Lecturer: Here is the question. A ⁴⁰Ca⁺ ion, with its mass taken as 40 amu, moves in a model harmonic trap whose two radial modes, along x and y, have the same assumed frequency ω/2π = 2 MHz. The x mode holds q more quanta than the y mode, and the motion is in an eigenstate of the operator that removes one quantum from each. How do the occupations, the width of the wave packet and the scatter of a measurement respond when we change the eigenvalue, the difference q or the measure on the eigenvalues?

Student: I need the state first. How can removing a pair give back the same state?

Lecturer: It must be a superposition of all pair numbers. Let a and b be the lowering operators of the x and y modes, with [a, a†] = [b, b†] = 1. Put K₋ = ab, K₊ = a†b† and G = [K₋, K₊] = a†a + b†b + 1, so that the Hamiltonian is ħωG. All three commute with a†a − b†b, which we fix at an integer q ≥ 0; for a negative difference, exchange the modes. Write |k,n⟩ for the state with n + q quanta in x and n in y, where k = (q + 1)/2. With ν = 2k − 1, which here equals q,

K₋|k,n⟩ = √(n(n + ν)) |k,n−1⟩,   G|k,n⟩ = 2(n + k)|k,n⟩.   (1)

This is the su(1,1) ladder of index k, and we allow any k > 0. The equation K₋|z,k⟩ = z|z,k⟩, with z = r e^(iφ) and r > 0, requires the amplitudes to obey c_(n+1) √((n + 1)(n + ν + 1)) = z c_n. The series for the modified Bessel function, I_ν(2r) = Σ r^(2n+ν)/(n! Γ(n + ν + 1)), fixes the norm:

|z,k⟩ = r^(k−1/2) I_ν(2r)^(−1/2) Σ zⁿ/√(n! Γ(n + 2k)) |k,n⟩.   (2)

Sums run over n = 0, 1, 2, … These are the Barut–Girardello states, called pair coherent states for two modes. Rung n has the probability

p_n = r^(2n+ν)/(n! Γ(n + ν + 1) I_ν(2r)).

Shifting the summation index gives the mean n̄, and ⟨K₊K₋⟩ = ⟨n(n + ν)⟩ = r² gives the variance V:

n̄ = r I_(ν+1)(2r)/I_ν(2r),   V = r² − n̄² − νn̄.   (3)

Call F = V/n̄ the Fano factor. Our reference state has q = 1, r = 2 and φ = 0, so n̄ = 1.316, V = 0.952 and F = 0.723.

Student: You have a continuum of states on a countable ladder. How can they resolve the identity without overcounting?

Lecturer: By carrying the right weight. Take d²z = r dr dφ and a weight that depends on r alone. The angular integral removes the off-diagonal elements of |z,k⟩⟨z,k| and leaves p_n on the diagonal. For the radial integral use the Mellin transform of the modified Bessel function of the second kind, K_ν:

∫₀^∞ r^(s−1) K_ν(2r) dr = (1/4) Γ((s − ν)/2) Γ((s + ν)/2),   s > |ν|.   (4)

At s = 2n + ν + 2, which is allowed on every rung when k > 0, the right side is n! Γ(n + ν + 1)/4. That cancels the factorials in p_n, and a factor I_ν in the weight cancels the normalisation. Hence

dμ = (2/π) K_ν(2r) I_ν(2r) d²z,   ∫ |z,k⟩⟨z,k| dμ = 1.   (5)

The identity here is that of the ladder with the chosen k, so each q has its own measure.

Student: Then the first change: double r at fixed q. For an ordinary coherent state, doubling the eigenvalue quadruples the occupation. Why not here?

Lecturer: Differentiating p_n, with its sum held at 1, gives r dp_n/dr = 2(n − n̄)p_n. Therefore

r dn̄/dr = 2·V,   or   d(ln n̄)/d(ln r) = 2·F.   (6)

The occupation rises, and your factor of 4 would follow from F = 1. Now define w = 1/(n + ν + 1), so that (n + 1)p_(n+1) = r² w p_n. Sum this as it stands, and again after multiplying by n:

n̄ = r²⟨w⟩,   ⟨n(n − 1)⟩ = r²⟨nw⟩.   (7)

It follows that V − n̄ = r²(⟨nw⟩ − n̄⟨w⟩). Since w falls as n rises, this covariance is negative, and F < 1.

Student: That bounds the response from above. What stops it from being almost zero?

Lecturer: Look at D = 2·V − n̄. At small r, both n̄ and V equal r²/(ν + 1) to leading order, so D starts positive. Equations (3) and (6) give

r dD/dr = 4r² − 2(4n̄ + 2ν + 1)V.

At a zero of D we would have V = n̄/2 and r² = n̄² + (ν + 1/2)n̄, and the right side would reduce to (2ν + 1)n̄. For ν > −1/2 that is positive, so D cannot come down to zero. Thus, for every q ≥ 0,

1/2 < F < 1.   (8)

The prediction is that doubling r multiplies n̄ by more than 2 and less than 4. Holding F at its reference value in (6) gives the estimate exp(F ln 4) = 2.73.

The calculation from (3) takes n̄ from 1.316 to 3.277, a factor of 2.49. This lies inside the bounds and below the estimate, and F has fallen to 0.606 at the end point.

Student: Second change: raise q by one at fixed z. The extra quantum belongs to x. Why should y respond at all?

Lecturer: Because the same z is now reached with a larger matrix element of ab on each excited rung. The mean of n(n + q) must stay equal to r², so expect n to fall. For the size, note that raising ν by one multiplies Γ(n + ν + 1) by 1/w. The new probabilities are then the old ones multiplied by w and renormalised. By (7), the new mean is

⟨nw⟩/⟨w⟩ = ⟨n(n − 1)⟩/n̄ = n̄ + F − 1,   (9)

with all averages taken in the old state. By (8), the y mode loses 1 − F, which is less than half a quantum. The x mode gains F, which is less than a whole one. The energy rises by (2·F − 1)ħω.

Student: So the fluctuations of the old state fix the response to a finite step?

Lecturer: Yes, since (9) involves no expansion. It predicts a loss of 0.277 quanta from y. Calculating afresh from (3) at q = 2 gives n̄ = 1.039 in place of 1.316, a loss of 0.277. The x occupation goes from 2.316 to 3.039, and the energy rises by 0.446 ħω.

Student: Third change: turn the phase of z by 30°. The p_n do not contain φ, so neither occupation moves. What is left to respond?

Lecturer: The correlation between the modes. Write x = x₀(a + a†) and y = x₀(b + b†), where x₀ = √(ħ/(2mω)) = 7.95 nm is the ground-state width in our model trap and m is the ion's mass. The operators a, b, a², b², a†b and their adjoints change q, so their means vanish. That leaves

⟨x²⟩ = x₀²(2n̄ + 2q + 1),   ⟨y²⟩ = x₀²(2n̄ + 1),   ⟨xy⟩ = 2x₀² r cos φ.

The diagonal coordinate u = (x − y)/√2 has zero mean and the variance

⟨u²⟩ = x₀²(2n̄ + q + 1 − 2r cos φ).   (10)

At φ = 0 the positive correlation of x and y is greatest, so the width along u is smallest at this phase. A turn in either direction increases it. To second order in φ, the variance grows by rφ²x₀², which predicts 0.548 x₀² for your turn.

The full expression (10) gives an increase of 0.536 x₀². The width √⟨u²⟩ goes from 6.32 nm to 8.59 nm. It starts below x₀ and ends above it: the reference state is squeezed along u, and the turned state is not.

Student: Doesn't the trap turn that phase by itself?

Lecturer: It does. Free evolution multiplies rung n by e^(−2iω(n+k)t), so φ changes by −2ωt. The width reaches x₀ when cos φ = (2n̄ + q)/(2r), at |φ| = 24.8°, which first happens after 17.2 ns. The second change also removes the squeezing along u. Raising q at φ = 0 adds (2·F − 1)x₀² to (10), and the width becomes 8.25 nm, above x₀.

Student: None of these responses needed the Bessel measure. What does it predict?

Lecturer: The positive operators |ζ,k⟩⟨ζ,k| dμ(ζ) add up to the identity, so they define a measurement with a complex reading ζ. Assume that it is carried out without added noise. On our state, the probability of a reading in a small region around ζ is |⟨ζ,k|z,k⟩|² dμ(ζ).

Student: The state is an eigenstate with eigenvalue z. Shouldn't every reading be z?

Lecturer: K₋ is not Hermitian, and eigenstates with different eigenvalues need not be orthogonal. Apply K₋ to the resolution (5) from the left, and then K₊ from the right:

∫ ζ |ζ,k⟩⟨ζ,k| dμ = K₋,   ∫ |ζ|² |ζ,k⟩⟨ζ,k| dμ = K₋K₊.

The mean reading is therefore z. Since K₋K₊ = K₊K₋ + G, the mean of |ζ − z|² is

σ² = ⟨G⟩ = 2n̄ + q + 1.   (11)

Now predict. Doubling r raises n̄, so σ grows. But n̄ grows by less than a factor of 4 and q + 1 is unchanged, so σ grows by less than a factor of 2, and the relative scatter σ/r falls. Raising q by one adds 2·F − 1 to σ², which by (8) lies between 0 and 1.

Integrating over the readings for the reference state gives σ² = 4.63, in agreement with (11). On doubling r, equation (11) takes σ from 2.15 to 2.92, while σ/r falls from 1.08 to 0.731. On raising q instead, σ² becomes 5.08.

Student: Then a fourth change: drop the Bessel weight and use the flat measure d²z/π of ordinary coherent states. Can't a constant factor absorb the difference?

Lecturer: The integral of the projectors stays diagonal, with elements M_n = 2∫₀^∞ r p_n dr. The flat measure equals dμ/(2I_νK_ν), and at large r the product I_ν(2r)K_ν(2r) behaves as 1/(4r). There the flat measure is too heavy by a factor 2r. Higher rungs draw their weight from larger r, so expect M_n to rise with n. Using the factor 2r at all radii, and (4) with s = 2n + ν + 3, gives the estimate

M_n ≈ (2n + 1) Γ(n + 1/2) Γ(n + ν + 3/2)/(n! Γ(n + ν + 1)).

For q = 1 and n = 0, 1, 2 this predicts 2.36, 4.42 and 6.44. Numerical integration of p_n gives 2.65, 4.55 and 6.52. The identity needs equal elements, and these rise by 1.90 and then by 1.97, so no constant factor restores it.

Student: Last change: take both quanta of the pair from the x mode. There is no number difference left to fix. Does anything survive?

Lecturer: Parity takes its place. With K₋ = a²/2 and G = a†a + 1/2, the states with 2n quanta obey (1) with ν = −1/2, or k = 1/4. Those with 2n + 1 quanta obey it with ν = 1/2, or k = 3/4. Both indices are positive, so (2) and (5) apply. The ordinary coherent states |α⟩ and |−α⟩, eigenstates of a, share the K₋ eigenvalue z = α²/2. Up to normalisation and phase, (2) is then the even cat state |α⟩ + |−α⟩ for k = 1/4 and the odd cat state |α⟩ − |−α⟩ for k = 3/4.

Going from even to odd at fixed z raises ν by one and adds one unpaired quantum. By (9), the mean number of quanta changes by 2(F − 1) + 1 = 2·F − 1, with F taken in the even state.

Student: But your proof of F > 1/2 required ν > −1/2. How do you know the sign?

Lecturer: At ν = −1/2, equation (3) becomes n̄ = r tanh 2r, and (6) gives

2·F − 1 = 4r/sinh 4r.

This is positive and decays exponentially at large r. For r = 2 it predicts a gain of 0.00537 quanta. Calculating each state separately from (3) gives 3.99732 quanta in the even cat and 4.00268 in the odd one. The step ν → ν + 1 thus raises the energy in both cases, by 0.00537 ħω for the cat and by the larger amount 0.446 ħω for the pair coherent reference state at the same r.

The Fano factor F, which sets how the occupations respond, is plotted against r for the pair coherent states with q = 0, 1 and 4 and for the even cat. Every curve falls from 1 toward 1/2 without reaching it, so the energy (2·F − 1)ħω of the step ν → ν + 1 shrinks as r grows but stays positive. At r = 2 the cat is already almost at the lower bound, while the pair coherent states lie above it, the more so the larger q is.

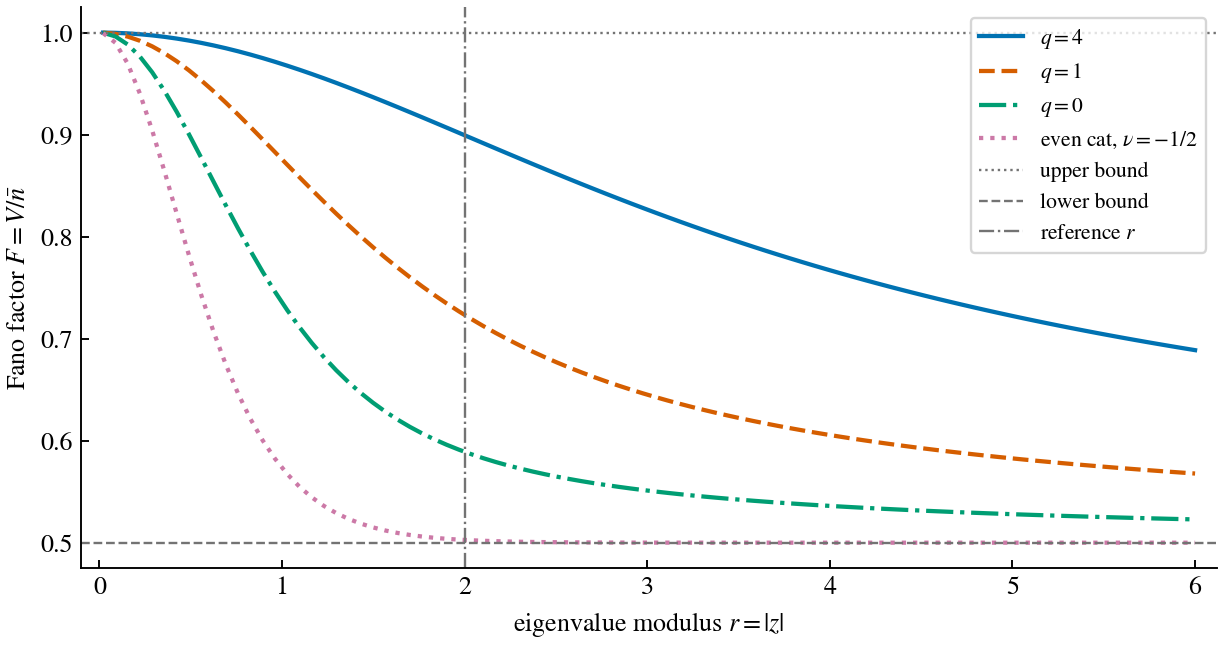

